\section*{The duty-factor curve of a log-normal trap ensemble: a wrong attempt and its repair}

\paragraph{A warning.}
The curve $\Phi([m+\ln D]/s)$ reached in the first attempt below is wrong. For the traps defined here, the argument must contain the logarithm of the odds $D/(1-D)$ in place of the logarithm of the duty factor $D$.

\paragraph{What the two time constants mean.}
The gate of a pMOSFET is driven by a rectangular wave of period $T$. Each period consists of a stress phase of length $DT$ (gate low) followed by a recovery phase of length $(1-D)T$ (gate high). A trap is either empty or charged by a hole, and $p$ is the probability that it is charged. We take as a premise that it captures without emitting during stress, and emits without capturing during recovery:
\begin{equation}
\frac{dp}{dt}=\frac{1-p}{\tau_c}\quad\text{(stress)},\qquad
\frac{dp}{dt}=-\frac{p}{\tau_e}\quad\text{(recovery)}.
\label{eq:rates}
\end{equation}
Thus $\tau_c$ and $\tau_e$ belong to different gate voltages. The traps are independent, fixed in number and empty at $t=0$, and each keeps its own finite, positive pair of time constants.

\paragraph{What is distributed.}
Across the traps, $x=\ln(\tau_e/\tau_c)$ is normal with mean $m$ and standard deviation $s\gg1$. Angle brackets denote the average over this distribution. The charged fraction $F(D)$ is $\langle p\rangle$ in the limit of long total time and high frequency. We use the standard normal density, its integral and the logistic function:
\begin{equation}
\varphi(u)=\frac{e^{-u^2/2}}{\sqrt{2\pi}},\qquad
\Phi(z)=\int_{-\infty}^{z}\varphi(u)\,du,\qquad
\sigma(y)=\frac{1}{1+e^{-y}}.
\label{eq:defs}
\end{equation}

\paragraph{The device.}
The setting is a model of a SiON pMOSFET in a logic path with $D=0.5$. Its assumed parameters are $m=-2$ and $s=5$. Every charged trap is taken to shift the threshold voltage by the same amount, so that $|\Delta V_{\mathrm{th}}|=V_{\max}F$, with an assumed $V_{\max}=80$~mV when all traps are charged. The numbers below are those of this model and are not properties of SiON.

\subsection*{The wrong attempt}

\paragraph{Averaging the drive (wrong).}
The argument runs as follows. A fast waveform can be replaced by its average. Stress is present for a fraction $D$ of the time, so the capture rate is multiplied by $D$, and capture competes with emission at the rate $1/\tau_e$:
\begin{equation}
\frac{dp}{dt}=\frac{D\,(1-p)}{\tau_c}-\frac{p}{\tau_e}
\qquad\text{(wrong)}.
\label{eq:wrongrate}
\end{equation}
At long times the derivative vanishes, which leaves
\begin{equation}
p_w=\frac{D\tau_e}{D\tau_e+\tau_c}=\sigma(x+\ln D)
\qquad\text{(wrong)}.
\label{eq:wrongp}
\end{equation}

\paragraph{Counting the traps (wrong).}
Call the resulting charged fraction $W(D)=\langle p_w\rangle$. The function $\sigma$ rises from 0 to 1 over a range of order one, while $x$ is spread over a range $s\gg1$. Replace $\sigma$ by a step, and count the traps with $x>-\ln D$:
\begin{equation}
W(D)\approx W_0(D)=\Phi\!\left(\frac{m+\ln D}{s}\right)
\qquad\text{(wrong)}.
\label{eq:wrongF}
\end{equation}
For the logic path this gives the wrong charged fraction $0.295$ and the wrong shift $23.6$~mV.

\subsection*{The symptom}

\paragraph{Try constant stress.}
At $D=1$ there is no recovery phase. Equation~\eqref{eq:rates} gives $p=1-e^{-t/\tau_c}$, so every trap ends up charged and $F(1)=1$, whatever its emission time. The attempt instead gives $W_0(1)=\Phi(m/s)=0.345$. This value depends, through $m$ and $s$, on the emission times of a phase that never occurs. The step approximation is not the cause: integrating Eq.~\eqref{eq:wrongp} numerically over the normal distribution gives $W(1)=0.353$, still far below 1.

\paragraph{Try exchanging the phases.}
Equation~\eqref{eq:rates} keeps its form when stress is exchanged with recovery, $p$ with $1-p$, and $\tau_c$ with $\tau_e$. This sends $D$ to $1-D$ and $m$ to $-m$. The limit that defines $F$ retains neither the initial state nor the position within the period, as Eq.~\eqref{eq:bound} will show. Hence
\begin{equation}
F(D;m)+F(1-D;-m)=1.
\label{eq:symmetry}
\end{equation}
An ensemble with $m=0$ must therefore be half charged at $D=1/2$. With the assumed width, the attempt gives $\Phi(-\ln 2/s)=0.445$ and fails this check too.

\subsection*{The faulty line}

\paragraph{Emission has been given the whole period.}
The fault is in Eq.~\eqref{eq:wrongrate}. Its capture term carries the weight $D$ and its emission term the weight 1, so the two phases together occupy $1+D$ periods in every period. The trap is allowed to emit during stress, against the premise of Eq.~\eqref{eq:rates}. With the weight $1-D$ restored to emission, the stationary balance reads
\begin{equation}
\frac{D\,(1-p)}{\tau_c}=\frac{(1-D)\,p}{\tau_e},
\qquad\text{so}\qquad
\frac{p}{1-p}=\frac{D}{1-D}\,\frac{\tau_e}{\tau_c}.
\label{eq:balance}
\end{equation}
The odds of being charged are the odds of being under stress, multiplied by the ratio of the time constants. Equation~\eqref{eq:wrongp} has $D$ where these odds belong. The logarithms of the two factors differ by $-\ln(1-D)$, which tends to zero as $D\to0$ and diverges as $D\to1$. A check at small duty factor therefore misses the fault that constant stress exposes.

\subsection*{The mended derivation}

\paragraph{Follow one period before averaging.}
To justify Eq.~\eqref{eq:balance}, take $0<D<1$ and measure the two phases in units of their time constants:
\begin{equation}
a=\frac{DT}{\tau_c},\qquad b=\frac{(1-D)T}{\tau_e}.
\label{eq:ab}
\end{equation}
Stress multiplies the probability of being empty by $e^{-a}$, and recovery multiplies the probability of being charged by $e^{-b}$. If $p_n$ is the occupancy after $n$ complete periods, with $p_0=0$, then
\begin{equation}
p_{n+1}=e^{-b}\left[1-(1-p_n)e^{-a}\right],\qquad
p_n=p_L\left[1-e^{-n(a+b)}\right].
\label{eq:map}
\end{equation}
Here $p_L$ is the fixed point of the map. The periodic state rises from $p_L$ to $p_H$ during stress and falls back during recovery, where
\begin{equation}
p_L=\frac{e^{a}-1}{e^{a+b}-1},\qquad
p_H=e^{b}p_L=\frac{1-e^{-a}}{1-e^{-(a+b)}}.
\label{eq:levels}
\end{equation}

\paragraph{What high frequency and long time require.}
The function $e^u-1$ is convex, the function $1-e^{-u}$ is concave, and both vanish at $u=0$. It follows that $p_L\le a/(a+b)\le p_H$. The ripple $p_H-p_L$ equals both $(1-p_L)(1-e^{-a})$ and $p_H(1-e^{-b})$, so it exceeds neither $a$ nor $b$. Adding the transient of Eq.~\eqref{eq:map}, we find at any time after $n$ complete periods
\begin{equation}
\left|p-\frac{a}{a+b}\right|\le\min(a,b)+e^{-n(a+b)}.
\label{eq:bound}
\end{equation}
It is thus sufficient that $a,b\ll1$ (high frequency) and $n(a+b)\gg1$ (long total time). In this limit the occupancy becomes
\begin{equation}
p_\infty=\frac{a}{a+b}=\frac{D\tau_e}{D\tau_e+(1-D)\tau_c}=\sigma(x+L),
\qquad L=\ln\frac{D}{1-D},
\label{eq:pinf}
\end{equation}
in agreement with Eq.~\eqref{eq:balance}. The period has cancelled, and the time constants enter through their ratio alone.

\paragraph{Why the limit may be taken trap by trap.}
Occupancies lie between 0 and 1, so the dominated convergence theorem allows the limit to pass through the ensemble average:
\begin{equation}
F(D)=\langle\sigma(x+L)\rangle
=\int_{-\infty}^{\infty}\sigma(m+su+L)\,\varphi(u)\,du.
\label{eq:full}
\end{equation}
At finite frequency and time, suppose that a fraction $\eta$ of the traps is too fast or too slow to meet the two conditions. Those traps can move the charged fraction away from Eq.~\eqref{eq:full} by at most $\eta$.

\paragraph{Where the normal integral comes from.}
Replacing $\sigma$ by a step counts a trap as charged when $x>-L$, that is, when $D/\tau_c>(1-D)/\tau_e$. The probability of this event gives the mended duty-factor curve:
\begin{equation}
F(D)\approx F_0(D)=\Phi(z),\qquad
z=\frac{m+\ln[D/(1-D)]}{s}.
\label{eq:result}
\end{equation}
It tends to 0 as $D\to0$ and to 1 as $D\to1$. It also obeys Eq.~\eqref{eq:symmetry}, because $\Phi(z)+\Phi(-z)=1$. Both symptoms have gone.

\paragraph{What the step costs.}
The derivative $\sigma'(y)=1/[4\cosh^2(y/2)]$ is a probability density with mean zero and variance $\pi^2/3$. Write $\sigma(x+L)$ as the integral of this density over $y<x+L$, and average over $x$ first:
\begin{equation}
F(D)=\int_{-\infty}^{\infty}\sigma'(y)\,\Phi\!\left(z-\frac{y}{s}\right)dy.
\label{eq:smooth}
\end{equation}
Now apply Taylor's theorem about $z$. The linear term integrates to zero. The remainder is at most $y^2/(2s^2)$ times the largest value of $|\Phi''(z)|=|z|\varphi(z)$, which is $1/\sqrt{2\pi e}$, reached at $|z|=1$. Therefore
\begin{equation}
|F-F_0|\le\varepsilon=\frac{\pi^2}{6s^2\sqrt{2\pi e}}
\label{eq:eps}
\end{equation}
for every $D$ and $m$. This bound on the absolute error is the role of the premise $s\gg1$. For the assumed width, $\varepsilon=0.0159$.

\paragraph{Why the middle is flat.}
Put $r=e^x$ and differentiate Eq.~\eqref{eq:full}:
\begin{equation}
F'(D)=\frac{\langle\sigma'(x+L)\rangle}{D(1-D)}
=\left\langle\frac{r}{(Dr+1-D)^2}\right\rangle.
\label{eq:slope}
\end{equation}
The density of $x$ nowhere exceeds $1/(s\sqrt{2\pi})$, and $\sigma'$ integrates to one. Hence $F'(1/2)\le4/(s\sqrt{2\pi})$, and the middle of the curve flattens into a plateau as $s$ grows. In the model the bound is $0.319$ and the slope itself is $0.280$.

\paragraph{Why the ends are steep.}
The last quantity averaged in Eq.~\eqref{eq:slope} is bounded by $r+1/r$, whose mean is finite, so the limits $D\to0$ and $D\to1$ may be taken inside the average. The log-normal moments give
\begin{equation}
F'(0)=\langle r\rangle=e^{m+s^2/2},\qquad
F'(1)=\langle 1/r\rangle=e^{-m+s^2/2}.
\label{eq:ends}
\end{equation}
Both slopes are finite, and both are large when $s^2/2-|m|\gg1$. In the model they are $3.63 \times 10^{4}$ and $1.98 \times 10^{6}$.

\subsection*{The size of the error}

\paragraph{The wrong curve is half of the right one, stretched.}
The duty factor $D/(1+D)$ has odds equal to $D$. Comparing Eqs.~\eqref{eq:wrongp} and \eqref{eq:pinf} therefore gives
\begin{equation}
W(D)=F\!\left(\frac{D}{1+D}\right),
\label{eq:stretch}
\end{equation}
and the same relation holds between $W_0$ and $F_0$. Since $F$ increases with $D$, the attempt underestimates the charge at every $D>0$. At $D=1$ it has reached no further than $F(1/2)$, so it ends on the plateau and loses the upper rise altogether. The table compares the wrong curve with the mended one and with the numerical integral of Eq.~\eqref{eq:full}.

The stretch of Eq.~\eqref{eq:stretch} can be seen when the same three curves are plotted against $D$ for $m=-2$ and $s=5$. The mended curve $F_0$ stays within $\varepsilon=0.0159$ of the integral $F$ through the steep start, the plateau and the steep rise towards 1. The wrong curve $W_0$ shares the start but levels off, and only at $D=1$ does it reach the value $0.345$ that $F_0$ has at $D=1/2$.

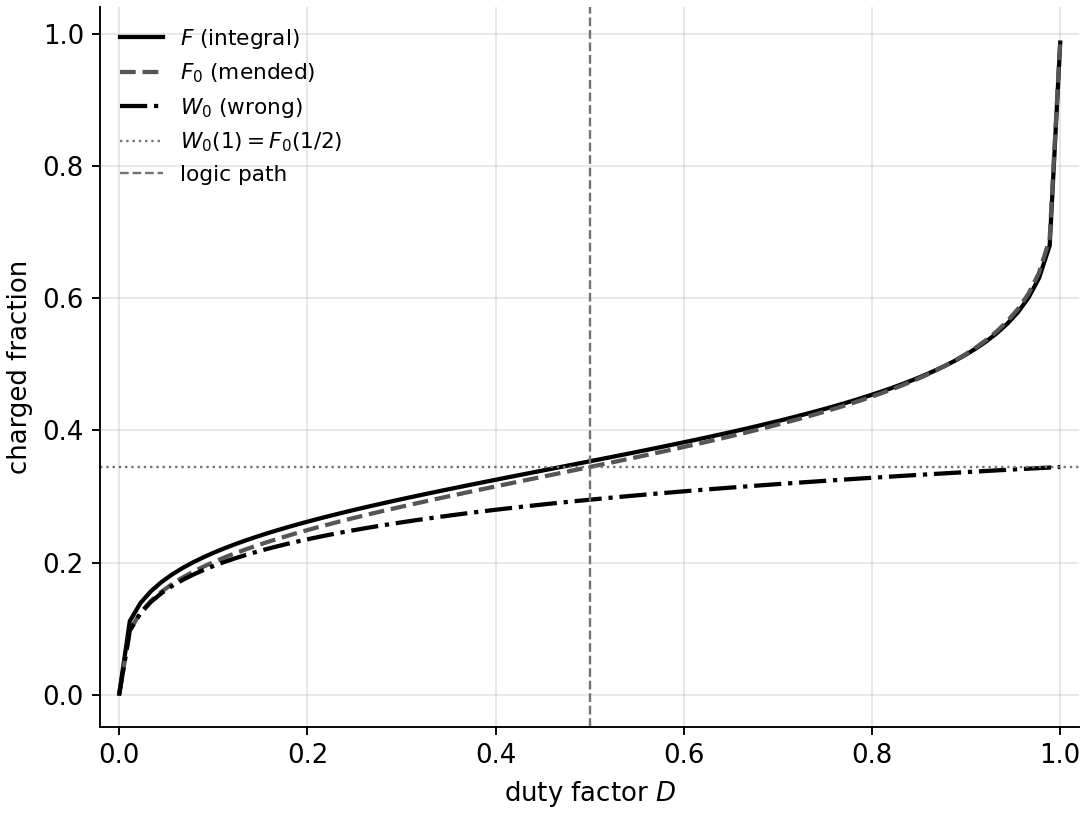

\begin{center}
\begin{tabular}{cccc}
\hline
$D$ & $W_0$ (wrong) & $F_0$ (mended) & $F$ (integral)\\
\hline
$0.01$ & $0.093$ & $0.094$ & $0.107$\\
$0.1$ & $0.195$ & $0.201$ & $0.215$\\
$0.5$ & $0.295$ & $0.345$ & $0.353$\\
$0.9$ & $0.337$ & $0.516$ & $0.515$\\
$0.99$ & $0.344$ & $0.698$ & $0.687$\\
$1$ & $0.345$ & $1$ & $1$\\
\hline
\end{tabular}
\end{center}

\paragraph{In the logic path.}
At $D=1/2$ the odds are 1 and $L=0$. The attempt uses $-\ln2$ instead, and so treats a transistor stressed for half of the time as one stressed for a third of it. In the step picture it omits the traps with $\tau_c<\tau_e<2\tau_c$, which make up the fraction
\begin{equation}
F_0-W_0=\Phi\!\left(\frac{m}{s}\right)-\Phi\!\left(\frac{m-\ln2}{s}\right)=0.0495.
\label{eq:gap}
\end{equation}
The charged fraction is $0.345$, against the wrong $0.295$. The threshold shift is $27.6$~mV, against the wrong $23.6$~mV. The attempt is low by $4.0$~mV, or $14.4$ per cent of the mended value.

\paragraph{A wide distribution does not hide the fault.}
The gap in Eq.~\eqref{eq:gap} is $3.1$ times the bound $\varepsilon$ on the step approximation, and without the step it is still $F-W=0.0472$. At fixed $m/s$, the gap is $\varphi(m/s)\ln2/s$ to leading order in $1/s$, whereas $\varepsilon$ falls as $1/s^2$. Widening the distribution thus makes the fault larger relative to the error of the step.

\paragraph{Normalising does not mend it.}
Dividing the wrong curve by its own value at $D=1$ forces it to end at 1, which conceals the first symptom. For the logic path, the ratio of the shift to the long-time shift under constant stress then comes out as $W_0(1/2)/W_0(1)=0.856$. The mended ratio is $F_0(1/2)=0.345$, because $F_0(1)=1$. The underestimate of the shift has turned into an overestimate of this ratio by a factor of $2.49$.